# Light-atom transfer in collinear Cl + HCl: which way does the probability move?

**The question.** A light atom is handed between two equal heavy atoms on a line, Cl + HCl → ClH + Cl. The Babamov–Marcus probability of this transfer is

$$P=\sin^2\phi,\qquad \phi=\delta_g-\delta_u\simeq\int_{R_t}^{\infty}\frac{\Delta E(R)\,dR}{\hbar v(R)}.\tag{1}$$

Here $R$ is the distance between the heavy atoms, $v$ their relative speed and $R_t$ their turning point. The light atom has an even state $g$ and an odd state $u$, split by $\Delta E$, and $\delta_g,\delta_u$ are the scattering phase shifts in these states.

One thing is changed at a time: the collision energy, the height or the steepness of the repulsive wall, the barrier for the light atom, the chlorine isotope, or H for D. Does $P$ rise or fall, and by how much?

## Comments on the formula

**At "even and odd": what is separated.** Let $M$ be the mass of each heavy atom, $m_L$ that of the light atom, and $r$ the displacement of the light atom from the midpoint of the heavy pair. With the centre of mass at rest the kinetic energy is $\tfrac12\mu\dot R^2+\tfrac12 m\dot r^2$, where

$$\mu=\frac M2,\qquad m=\frac{2Mm_L}{2M+m_L}.$$

The potential is even in $r$, so at fixed $R$ the two lowest states of the light atom are an even $\psi_g$ and, above it, an odd $\psi_u$. We assume $m\ll\mu$ and separate adiabatically: this one doublet is kept, and the $R$ derivatives of its wavefunctions are dropped. Parity forbids coupling between $g$ and $u$. The heavy atoms therefore move independently on the two curves

$$E_g=U-\tfrac12\Delta E,\qquad E_u=U+\tfrac12\Delta E.\tag{2}$$

The mean curve $U(R)$ and the splitting vanish at large $R$, so the energy $E$ is the collision energy, counted from the vibrational level of the reactant.

**At the sine squared: what interferes.** Take both curves to be repulsive. Each reflects the whole incoming wave, and its radial function tends to $e^{-ikR}-e^{2i\delta}e^{ikR}$ with $k=\sqrt{2\mu E}/\hbar$. The light atom bound on the left or on the right is $(\psi_g\pm\psi_u)/\sqrt2$. An incoming wave with the atom on the left thus contains $g$ and $u$ with equal weights. Apart from a common sign, the outgoing amplitudes are $\tfrac12(e^{2i\delta_g}+e^{2i\delta_u})$ on the left and $\tfrac12(e^{2i\delta_g}-e^{2i\delta_u})$ on the right. The squared modulus of the second is $\sin^2(\delta_g-\delta_u)$.

**At the lower limit: two curves, one turning point.** Consider the family $U+\lambda\Delta E$, with $\lambda=-\tfrac12$ for $g$ and $\lambda=+\tfrac12$ for $u$. Assume the WKB approximation, with a single turning point $R_\lambda$ on each curve:

$$\delta(\lambda)=\lim_{L\to\infty}\left[\int_{R_\lambda}^{L}k_\lambda\,dR-kL\right]+\frac\pi4,\qquad k_\lambda=\frac{\sqrt{2\mu(E-U-\lambda\Delta E)}}{\hbar}.\tag{3}$$

Differentiating with respect to $\lambda$ gives no boundary term, because $k_\lambda$ vanishes at the moving limit. At $\lambda=0$ the derivative of the integrand is $-\Delta E/\hbar v$, with $v=\sqrt{2(E-U)/\mu}$. To first order, $\phi=\delta(-\tfrac12)-\delta(\tfrac12)$ is then the integral in (1), and both $v$ and $R_t$ belong to the mean curve. The difference is odd in $\Delta E$, so the second order cancels.

Since $dR/v=dt$, the integral covers the outgoing half of the collision. The whole collision gives $g$ and $u$ the relative phase $2\phi$, and $P$ is the squared sine of half of it.

**At the integral: a splitting times a time.** Let $\Delta E=D_t\,e^{-\alpha(R-R_t)}$, and hold the acceleration at its turning-point value $a=-U'(R_t)/\mu$. Then $R-R_t=\tfrac12at^2$ and the integral is a Gaussian. Call its value $\phi_0$:

$$\phi_0=\frac{D_t}{\hbar}\int_0^\infty e^{-\alpha at^2/2}\,dt=\frac{D_t\,\tau}{\hbar},\qquad \tau=\sqrt{\frac{\pi}{2a\alpha}}.\tag{4}$$

A change of conditions acts on $\phi_0$ through the splitting at closest approach, $D_t$, and through the effective time $\tau$ spent there.

## Comments on the reference case

**At "one thing at a time": what stays fixed.** For $R\ge R_0$ we assume the model

$$U=A\,e^{-\beta(R-R_0)},\qquad \Delta E=D_0\,e^{-\alpha(R-R_0)},\qquad \alpha=\frac{\sqrt{2mV_b}}{\hbar},\qquad D_0\propto m^{-1/2}.\tag{5}$$

Here $\alpha$ is the decay constant under a flat barrier of width $R-R_0$ that lies $V_b$ above the level of the light atom. The prefactor $D_0$ is assumed to scale like a vibrational quantum at fixed force constant. The curve $U$ and the height $V_b$ are assumed to be the same for all isotopes.

Define $s=\alpha/\beta$ and the tunnelling exponent at the turning point, $\theta=\alpha(R_t-R_0)=s\ln(A/E)$. Then $D_t=D_0e^{-\theta}$ and $a=\beta E/\mu$, and (4) becomes

$$\phi_0=\frac{D_0}{\hbar}\left(\frac EA\right)^{s}\sqrt{\frac{\pi\mu}{2\alpha\beta E}}.\tag{6}$$

The assumed parameters are $A$ = 0.5 eV, $\beta$ = 4 Å⁻¹, $V_b$ = 0.08 eV and, for H between two ³⁵Cl atoms, $D_0$ = 0.2 eV. All results below belong to this model and not to the real molecules. The reference case has $M$ = 34.969 amu, $m_L$ = 1.008 amu and $E$ = 0.25 eV. It gives $\alpha$ = 6.17 Å⁻¹, $s$ = 1.54, $\theta$ = 1.07, $D_t$ = 68.7 meV, $\tau$ = 21.5 fs and $\phi_0$ = 2.24.

Every case below satisfies $s>1$, $\beta A>\alpha D_0/2$ and $E<A-D_0/2$. Both curves are then repulsive, and both turning points lie beyond $R_0$.

**At the sign ≃: a phase to check against.** In this model (3) can be evaluated without truncating at first order and without holding the acceleration constant. Acting on $k_\lambda$, a $\lambda$ derivative equals $-\Delta E$ times an $E$ derivative. Hence

$$\delta^{(n)}(0)=\left(-\frac{\partial}{\partial E}\right)^{n}\int_{R_t}^\infty(\Delta E)^n\,k_{\lambda=0}\,dR .$$

The substitution $z=U/E$ turns the integral into $(kD_t^n/\beta)\,B(ns,\tfrac32)$, with $B$ the Euler beta function. This is proportional to $E^{ns+1/2}$. Differentiating $n$ times and collecting the odd orders of the Taylor series gives

$$\phi=\frac{k\sqrt\pi}{\beta}\sum_{n\ \mathrm{odd}}\frac{\Gamma(ns)}{n!\,\Gamma(ns-n+\tfrac32)}\left(\frac{D_t}{2E}\right)^{n}.\tag{7}$$

By Stirling's formula the series converges for $D_t/2E<(s-1)^{s-1}/s^s$, which holds in every case below. We sum its first ten terms.

The first term is the integral in (1). It equals $G\phi_0$, with $G=\sqrt s\,\Gamma(s)/\Gamma(s+\tfrac12)$ = 1.083. This factor exceeds 1 because the force weakens on the way out, so the atoms separate more slowly than (4) supposes. The higher terms raise the phase by a further 2.4 %. The reference values are $\phi$ = 2.485 and $P$ = 0.372, whereas $\sin^2\phi_0$ = 0.613.

The predictions therefore start from the reference $\phi$ and use (6) for its relative change, on the premise that $\phi/\phi_0$ stays constant. The calculation then sums (7) afresh for each case.

**At "rise or fall": the phase and the probability are two questions.** If the phase goes from $\phi$ to $\phi'$, then

$$\Delta P=\sin(\phi'+\phi)\,\sin(\phi'-\phi)\simeq\phi\sin2\phi\;\Delta\ln\phi,\tag{8}$$

where the last form is first order in the change. The reference phase lies between $\pi/2$ and $\pi$, past the first maximum, and $\phi\sin2\phi$ = −2.40. A small increase in the splitting thus lowers the probability: the light atom has crossed and is already on its way back when the heavy atoms part.

The relative change of the phase follows from the logarithm of (6):

$$\begin{aligned}d\ln\phi_0={}&(s-\tfrac12)\,d\ln E-s\,d\ln A+(\theta-\tfrac12)\,d\ln\beta\\&-(\tfrac12\theta+\tfrac14)\,d\ln V_b+\tfrac12\,d\ln\mu-(\tfrac12\theta+\tfrac34)\,d\ln m.\end{aligned}\tag{9}$$

## Six changes, by reasoning

In the first four, one parameter is multiplied by $f$ = 1.1.

**1. A faster collision.** The turning point moves inward, and $D_t$ grows as $E^s$. The force there grows as $E$, so $\tau$ shrinks as $E^{-1/2}$. Since $s>\tfrac12$, the splitting wins and the phase grows. We predict $\Delta\ln\phi=(s-\tfrac12)\ln f$ = 0.0993 and a fall in probability, $\Delta P$ = -0.239.

**2. A higher wall.** Multiplying $A$ by $f$ moves the turning point outward by $(\ln f)/\beta$ = 0.0238 Å. The force there is still $\beta E$, so $\tau$ is unchanged, while $D_t$ falls by the factor $f^{-s}$. The phase retreats toward the maximum at $\pi/2$. We predict $\Delta\ln\phi$ = −0.147 and a rise, $\Delta P$ = +0.353.

**3. A steeper wall.** At fixed $A$ and $R_0$, a larger $\beta$ lets the atoms come closer, which contributes $+\theta$ to the coefficient in (9). It also makes the rebound quicker, which contributes $-\tfrac12$. Here $\theta>\tfrac12$, so we predict $\Delta\ln\phi$ = 0.0542 and a fall, $\Delta P$ = -0.130. If the wall were steepened about the turning point instead, $D_t$ would stay fixed, the first contribution would be absent, and the phase would decrease.

**4. A higher barrier for the light atom.** The decay constant $\alpha$ grows as $\sqrt{V_b}$. This reduces $D_t$ and also shortens the range over which the splitting acts, so both factors in (4) fall. We predict $\Delta\ln\phi$ = −0.0748 and $\Delta P$ = +0.180. At this phase a higher barrier increases the transfer.

**5. Heavier chlorine.** Both atoms become ³⁷Cl, with $M$ = 36.966 amu, so that the reflection symmetry is kept. The turning point and the force are unchanged, but the acceleration is smaller and $\tau$ grows as $\sqrt\mu$. This adds 0.0278 to $\ln\phi$, and the accompanying change of $m$ adds −9.9 × 10⁻⁴. We predict a fall, $\Delta P$ = -0.064.

**6. Deuterium for hydrogen.** With $m_L$ = 2.014 amu, $\alpha$ grows by the factor $q=\sqrt{m'/m}$ = 1.40, where $m'$ is the new reduced mass. The first-order forms of (8) and (9) would give $\Delta P$ = 2.09, which no probability can change by, so the finite ratio is needed. The prefactor $D_0$ falls by $q^{-1}$, the time $\tau$ falls by $q^{-1/2}$, and $\theta$ becomes $q\theta$:

$$\frac{\phi_{0,\mathrm D}}{\phi_{0,\mathrm H}}=q^{-3/2}\,e^{-(q-1)\theta}.\tag{10}$$

The ratio is 0.391, and the predicted phase is 0.971, on the other side of the maximum. In the finite form of (8) the factor $\sin(\phi'-\phi)$ is negative. The sum $\phi'+\phi$ = 3.46 lies between $\pi$ and $2\pi$, so the other factor is negative too. We predict $\Delta P$ = +0.309: deuterium is transferred more readily, although its splitting is smaller.

## The same changes, by calculation

The phase and the probability in each row come from (7).

| Case | $\phi$ | $P$ | $\Delta P$ calculated | $\Delta P$ predicted |
|---|---|---|---|---|
| Reference | 2.485 | 0.372 | – | – |
| 1. $E\to fE$ | 2.752 | 0.144 | -0.228 | -0.239 |
| 2. $A\to fA$ | 2.133 | 0.716 | +0.344 | +0.353 |
| 3. $\beta\to f\beta$ | 2.628 | 0.242 | -0.131 | -0.130 |
| 4. $V_b\to fV_b$ | 2.297 | 0.560 | +0.187 | +0.180 |
| 5. ³⁵Cl → ³⁷Cl | 2.553 | 0.308 | -0.064 | -0.064 |
| 6. H → D | 0.938 | 0.651 | +0.278 | +0.309 |

**At the last two columns.** All six signs agree, and each of the first five predictions is within a tenth of the calculated change. For deuterium the prediction is too high because $\phi/\phi_0$ does not stay constant: it drops from 1.109 to 1.071.

**At the last row: the sign depends on the energy.** By (6), the hydrogen phase scales as $E^{s-1/2}$ and the deuterium phase as $E^{qs-1/2}$. The hydrogen phase is therefore predicted to reach a value $\phi_*$ at the energy

$$E_*=E\left(\frac{\phi_*}{\phi}\right)^{1/(s-1/2)}.$$

Its first maximum, $\phi_*=\pi/2$, is predicted at 0.161 eV, where the scaled deuterium phase gives $P_{\mathrm D}$ = 0.20. At this energy (7) gives $P_{\mathrm H}$ = 0.9998 and $P_{\mathrm D}$ = 0.19.

The following zero, $\phi_*=\pi$, is predicted at 0.313 eV, with $P_{\mathrm D}$ = 0.97. There (7) gives $P_{\mathrm H}$ = 0.0005 and $P_{\mathrm D}$ = 0.96.

Deuterium has the smaller phase at both energies and in the reference case, yet it has the smaller probability at the lowest of the three energies and the larger at the other two. By (8) the two probabilities cross where $\phi_{\mathrm H}+\phi_{\mathrm D}=\pi$, which in this model happens between 0.161 eV and 0.25 eV.

The hydrogen probability passes its first maximum and falls back to zero, near 0.313 eV, before the deuterium probability has reached its own first maximum. The figure shows both, calculated from (7), against the collision energy, for ³⁵Cl and with $A$, $\beta$ and $V_b$ held at their reference values. Over the range shown, hydrogen is transferred more readily below the crossing and deuterium above it.

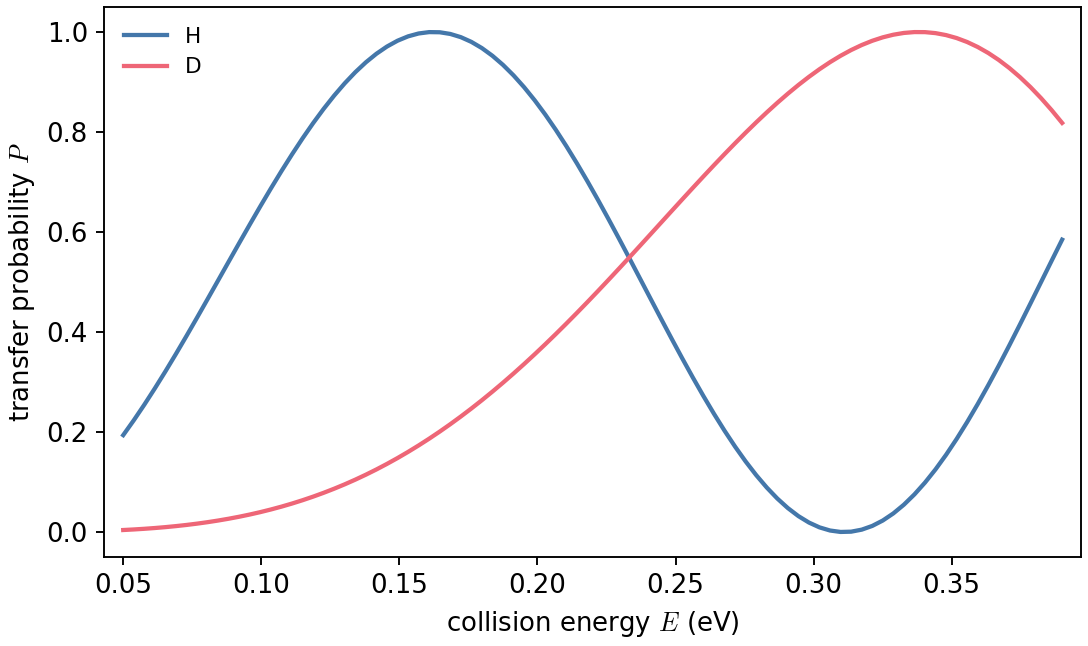

